\section*{Question}

A model capacitor stands for Al$_2$O$_3$ on n-type InGaAs at 77 K. Its oxide fills $0<x<t_{\mathrm{ox}}$, with the channel charge in the plane $x=0$ and the gate at $x=t_{\mathrm{ox}}$. Border traps have the uniform density $N$ per volume and energy. At $t=0$ a bias step lowers the channel Fermi level, measured against the trap levels, by $\Delta E$ at every depth. For $t>0$ the gate bias and the semiconductor surface potential are constant. Show by two methods that
\begin{equation}
J_{\mathrm{ch}}=\frac{qN\Delta E}{2\kappa t},\qquad
J_{\mathrm G}=\frac{x_m(t)}{t_{\mathrm{ox}}}\,J_{\mathrm{ch}},\qquad
x_m(t)=\frac{\ln(t/\tau_0)+\gamma}{2\kappa},
\label{eq:result}
\end{equation}
where $\gamma$ is Euler's constant. State what each method assumes, and evaluate the currents.

\textbf{Conventions.} The elementary charge is $q>0$. $J_{\mathrm{ch}}$ is the magnitude of the electron charge that passes from traps to channel per area and time. $J_{\mathrm G}$ is positive when conventional current leaves the gate for the external circuit.

\section*{Common starting point: trap kinetics}

A trap at depth $x$ exchanges electrons elastically with channel states at the rate $1/\tau(x)$. For a rectangular barrier of height $\Phi$ and tunnelling mass $m^*$ the wave function falls as $e^{-\kappa x}$ and its square as $e^{-2\kappa x}$, so
\begin{equation}
\tau(x)=\tau_0e^{2\kappa x},\qquad \kappa=\frac{\sqrt{2m^*\Phi}}{\hbar}.
\label{eq:tau}
\end{equation}
Both $\tau_0$ and $\kappa$ are taken as constant over the energies involved, and exchange with the gate is excluded. Let $f_1$ and $f_2$ be the Fermi functions before and after the step, with Fermi levels $\mu_1-\mu_2=\Delta E$. The trap occupation $f_t$ starts at $f_1$ and obeys
\begin{equation}
\frac{\partial f_t}{\partial t}=\frac{f_2(1-f_t)-(1-f_2)f_t}{\tau}=-\frac{f_t-f_2}{\tau}.
\end{equation}
Hence $f_t-f_2=(f_1-f_2)e^{-t/\tau}$. The trap band is taken to extend many $k_{\mathrm B}T$ beyond both Fermi levels. Since $\partial f/\partial\mu=-\partial f/\partial E$ integrates to 1 over energy,
\begin{equation}
\int_{-\infty}^{\infty}(f_1-f_2)\,dE=\int_{\mu_2}^{\mu_1}d\mu=\Delta E .
\end{equation}
The temperature cancels. The density of electrons still to be released is
\begin{equation}
n(x,t)=N\Delta E\,e^{-t/\tau(x)} .
\label{eq:n}
\end{equation}

Write $u_0=t/\tau_0$ and $u_L=t/\tau(t_{\mathrm{ox}})=u_0e^{-2\kappa t_{\mathrm{ox}}}$. The required result is the limit
\begin{equation}
u_0\to\infty,\qquad (1+2\kappa t_{\mathrm{ox}})\,u_L\to0 .
\label{eq:limit}
\end{equation}
In words, the shallowest traps have emptied and the deepest are still full.

\section*{Derivation I: sum over release events}

\textbf{Channel side.} The net release rate per volume is $n/\tau$, so
\begin{equation}
J_{\mathrm{ch}}=qN\Delta E\int_0^{t_{\mathrm{ox}}}\frac{e^{-t/\tau(x)}}{\tau(x)}\,dx .
\end{equation}
Substitute $u=t/\tau(x)$. Then $dx=-du/(2\kappa u)$ and $1/\tau=u/t$, which gives
\begin{equation}
J_{\mathrm{ch}}=\frac{qN\Delta E}{2\kappa t}\int_{u_L}^{u_0}e^{-u}\,du
=\frac{qN\Delta E}{2\kappa t}\left(e^{-u_L}-e^{-u_0}\right).
\label{eq:Jchfull}
\end{equation}
In the limit \eqref{eq:limit} the bracket tends to 1.

\textbf{Gate side.} The Shockley--Ramo theorem applies to electrodes at fixed potentials and a linear dielectric. The weighting potential of the gate is the potential with the gate at 1 and the channel plane at 0, namely $x/t_{\mathrm{ox}}$. An electron at $x$ therefore holds the charge $+qx/t_{\mathrm{ox}}$ on the gate. Its return to the channel sends this charge out through the gate terminal. Each release event thus carries the weight $x/t_{\mathrm{ox}}$. With $x=\ln(u_0/u)/(2\kappa)$,
\begin{equation}
J_{\mathrm G}=\frac{qN\Delta E}{2\kappa t\,t_{\mathrm{ox}}}\;
\frac{1}{2\kappa}\int_{u_L}^{u_0}\ln\!\left(\frac{u_0}{u}\right)e^{-u}\,du .
\label{eq:JGfull}
\end{equation}
Extending the lower end to 0 adds at most
\begin{equation}
\int_0^{u_L}\ln\!\left(\frac{u_0}{u}\right)du=u_L\left(1+2\kappa t_{\mathrm{ox}}\right),
\end{equation}
which vanishes in the limit \eqref{eq:limit}. The part above $u_0$ vanishes through $e^{-u}$. Using $\int_0^\infty e^{-u}\ln u\,du=-\gamma$, the integral in \eqref{eq:JGfull} becomes $\ln u_0+\gamma$. This proves \eqref{eq:result}, and $x_m$ is the mean depth of the electrons being released at time $t$.

\section*{Derivation II: scaling law and Poisson's equation}

\textbf{Channel side.} Let the remaining density have the form $n=N\Delta E\,g(t/\tau(x))$ with $g(0)=1$ and $g(\infty)=0$. Time and depth enter through the one variable $u=u_0e^{-2\kappa x}$, for which $t\,\partial u/\partial t=u$ and $\partial u/\partial x=-2\kappa u$. Therefore
\begin{equation}
t\,\frac{\partial n}{\partial t}=-\frac{1}{2\kappa}\frac{\partial n}{\partial x} .
\label{eq:wave}
\end{equation}
The profile moves into the oxide without change of shape as $\ln t$ grows. Charge conservation and \eqref{eq:wave} give
\begin{equation}
J_{\mathrm{ch}}=-q\frac{d}{dt}\int_0^{t_{\mathrm{ox}}}n\,dx
=\frac{q}{2\kappa t}\left[n(t_{\mathrm{ox}},t)-n(0,t)\right]
\to\frac{qN\Delta E}{2\kappa t}.
\end{equation}
The two end values fix the current, and no integral over the decay law is needed.

\textbf{Gate side.} Let $\varphi$ be the potential, $\varepsilon$ the oxide permittivity and $\rho_0(x)$ the charge density that does not change for $t>0$. Poisson's equation is $\varepsilon\varphi''=qn-\rho_0$. Multiply by $x$ and integrate by parts:
\begin{equation}
\varepsilon\left[t_{\mathrm{ox}}\varphi'(t_{\mathrm{ox}})-V_{\mathrm{ox}}\right]
=\int_0^{t_{\mathrm{ox}}}x\,(qn-\rho_0)\,dx,\qquad
V_{\mathrm{ox}}=\varphi(t_{\mathrm{ox}})-\varphi(0).
\end{equation}
By Gauss's law the gate charge per area is $\sigma_{\mathrm G}=\varepsilon\varphi'(t_{\mathrm{ox}})$. Since $V_{\mathrm{ox}}$ and $\rho_0$ are constant,
\begin{equation}
J_{\mathrm G}=-\frac{d\sigma_{\mathrm G}}{dt}
=-\frac{q}{t_{\mathrm{ox}}}\frac{d}{dt}\int_0^{t_{\mathrm{ox}}}x\,n\,dx .
\end{equation}
Insert \eqref{eq:wave} and integrate by parts once more:
\begin{equation}
J_{\mathrm G}=\frac{q}{2\kappa t\,t_{\mathrm{ox}}}
\left[t_{\mathrm{ox}}\,n(t_{\mathrm{ox}},t)-\int_0^{t_{\mathrm{ox}}}n\,dx\right]
\to\frac{qN\Delta E}{2\kappa t}\,\frac{1}{t_{\mathrm{ox}}}\int_0^{t_{\mathrm{ox}}}(1-g)\,dx .
\end{equation}
The last integral is the emptied depth: the thickness of a fully emptied layer that has lost the same charge. For $g=e^{-u}$ it equals
\begin{equation}
\frac{1}{2\kappa}\int_{u_L}^{u_0}\frac{1-e^{-u}}{u}\,du
=\frac{1}{2\kappa}\left\{\left[(1-e^{-u})\ln u\right]_{u_L}^{u_0}-\int_{u_L}^{u_0}e^{-u}\ln u\,du\right\}
\to\frac{\ln u_0+\gamma}{2\kappa}=x_m .
\end{equation}
This is \eqref{eq:result} again. The emptied depth and the mean release depth coincide.

\section*{What each route assumes}

\textbf{Both routes} assume uniform $N$, a window $\Delta E$ equal at all depths, the law \eqref{eq:tau}, exchange with the channel alone, constant gate and surface potentials, and the limit \eqref{eq:limit}.

\textbf{Derivation I} also assumes exponential decay at each depth from the first step on, and the conditions of the Shockley--Ramo theorem.

\textbf{Derivation II} assumes for $J_{\mathrm{ch}}$ that $n$ depends on $t/\tau(x)$ alone and has the stated end values. Exponential decay enters when the constant $\gamma$ in $x_m$ is evaluated. The gate charge follows from Poisson's equation with a uniform, linear permittivity.

\textbf{Role of the surface potential.} Fixed gate bias alone does not give the fraction $x/t_{\mathrm{ox}}$. Let the surface potential change by $\delta\psi$ when the electron charge $\delta Q>0$ leaves depth $x$. With $C_{\mathrm{ox}}=\varepsilon/t_{\mathrm{ox}}$ and the semiconductor capacitance $C_s$ per area,
\begin{equation}
\delta\sigma_{\mathrm G}=-C_{\mathrm{ox}}\delta\psi-\frac{x}{t_{\mathrm{ox}}}\delta Q,\qquad
\delta\sigma_{\mathrm G}+\delta Q-C_s\delta\psi=0 .
\end{equation}
Eliminating $\delta\psi$ gives
\begin{equation}
-\frac{\delta\sigma_{\mathrm G}}{\delta Q}=\frac{x}{t_{\mathrm{ox}}}
+\frac{C_{\mathrm{ox}}}{C_{\mathrm{ox}}+C_s}\left(1-\frac{x}{t_{\mathrm{ox}}}\right).
\end{equation}
The fraction $x/t_{\mathrm{ox}}$ is recovered for $C_s/C_{\mathrm{ox}}\to\infty$, which is the premise of constant surface potential.

\section*{Evaluation}

The oxide is 5 nm thick. The assumed model parameters are $N=$ 10¹⁸ cm$^{-3}$\,eV$^{-1}$, $\Delta E=$ 0.2 eV, $\Phi=$ 2 eV, $m^*/m_e=$ 0.25, $\tau_0=$ 0.1 ns and a relative permittivity of 9. They give $2\kappa=$ 7.25 nm$^{-1}$ and the following currents.

\begin{center}
\begin{tabular}{lcc}
 & $t=$ 1 ms & $t=$ 100 ms\\ \hline
$J_{\mathrm{ch}}$ (nA/cm$^2$) & 442 & 4.42\\
$x_m$ (nm) & 2.30 & 2.94\\
$x_m/t_{\mathrm{ox}}$ & 0.461 & 0.588\\
$J_{\mathrm G}$ (nA/cm$^2$) & 204 & 2.60
\end{tabular}
\end{center}

\textbf{Check of the limit.} At the earlier time $u_0$ is 1.00 × 10⁷. At the later time $(1+2\kappa t_{\mathrm{ox}})u_L$ is 6.89 × 10⁻⁶. Both conditions in \eqref{eq:limit} are met.

The boundary between emptied and filled traps moves deeper into the oxide without changing shape. The curves show the remaining fraction $n/(N\Delta E)$ from \eqref{eq:n} against depth at $t=$ 1 ms and $t=$ 100 ms, for $\tau_0=$ 0.1 ns, $2\kappa=$ 7.25 nm$^{-1}$ and $t_{\mathrm{ox}}=$ 5 nm. The vertical lines mark $x_m$, which lies within the transition region at each time.

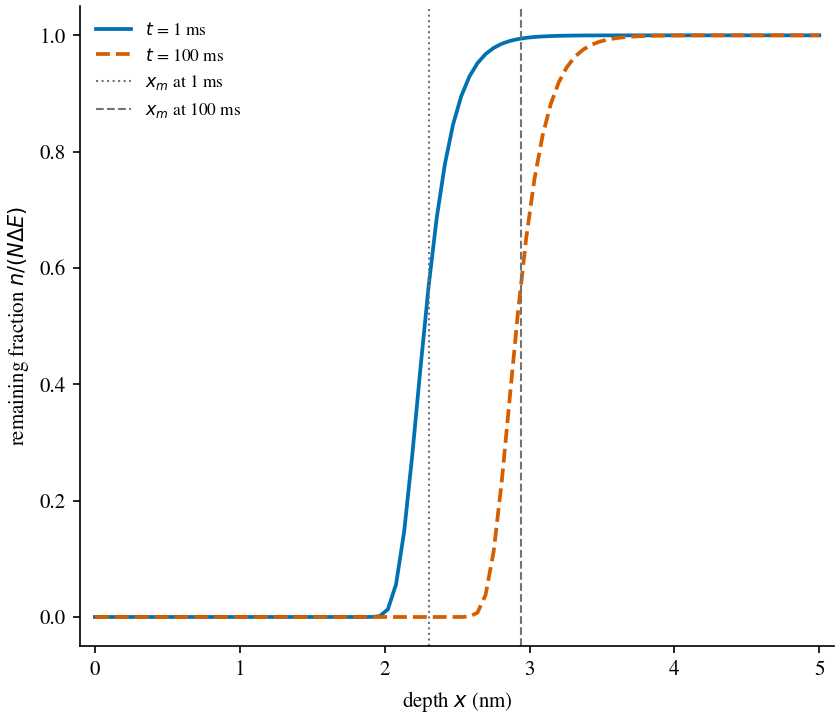

\textbf{Check of the constant window.} The emptied charge density is at most $qN\Delta E$. With both end potentials fixed, it changes the oxide potential by at most $qN\Delta E\,x(t_{\mathrm{ox}}-x)/(2\varepsilon)$, whose maximum lies at mid-oxide. The trap levels therefore shift by at most the fraction $q^2Nt_{\mathrm{ox}}^2/(8\varepsilon)=$ 0.00628 of $\Delta E$.

\textbf{Slope.} Because $x_m$ grows with $\ln t$, the gate current falls more slowly than $1/t$:
\begin{equation}
\frac{d\ln J_{\mathrm G}}{d\ln t}=-1+\frac{1}{2\kappa x_m}.
\end{equation}
The slope is −0.940 at the earlier time.

\textbf{Charge between the two times.} Since $dx_m=dt/(2\kappa t)$, the released charge is $qN\Delta E\,(x_{m2}-x_{m1})=$ 2.04 nC/cm$^2$. The charge leaving through the gate terminal is
\begin{equation}
\int_{t_1}^{t_2}J_{\mathrm G}\,dt=\frac{qN\Delta E}{2t_{\mathrm{ox}}}\left(x_{m2}^2-x_{m1}^2\right),
\end{equation}
which equals 1.07 nC/cm$^2$.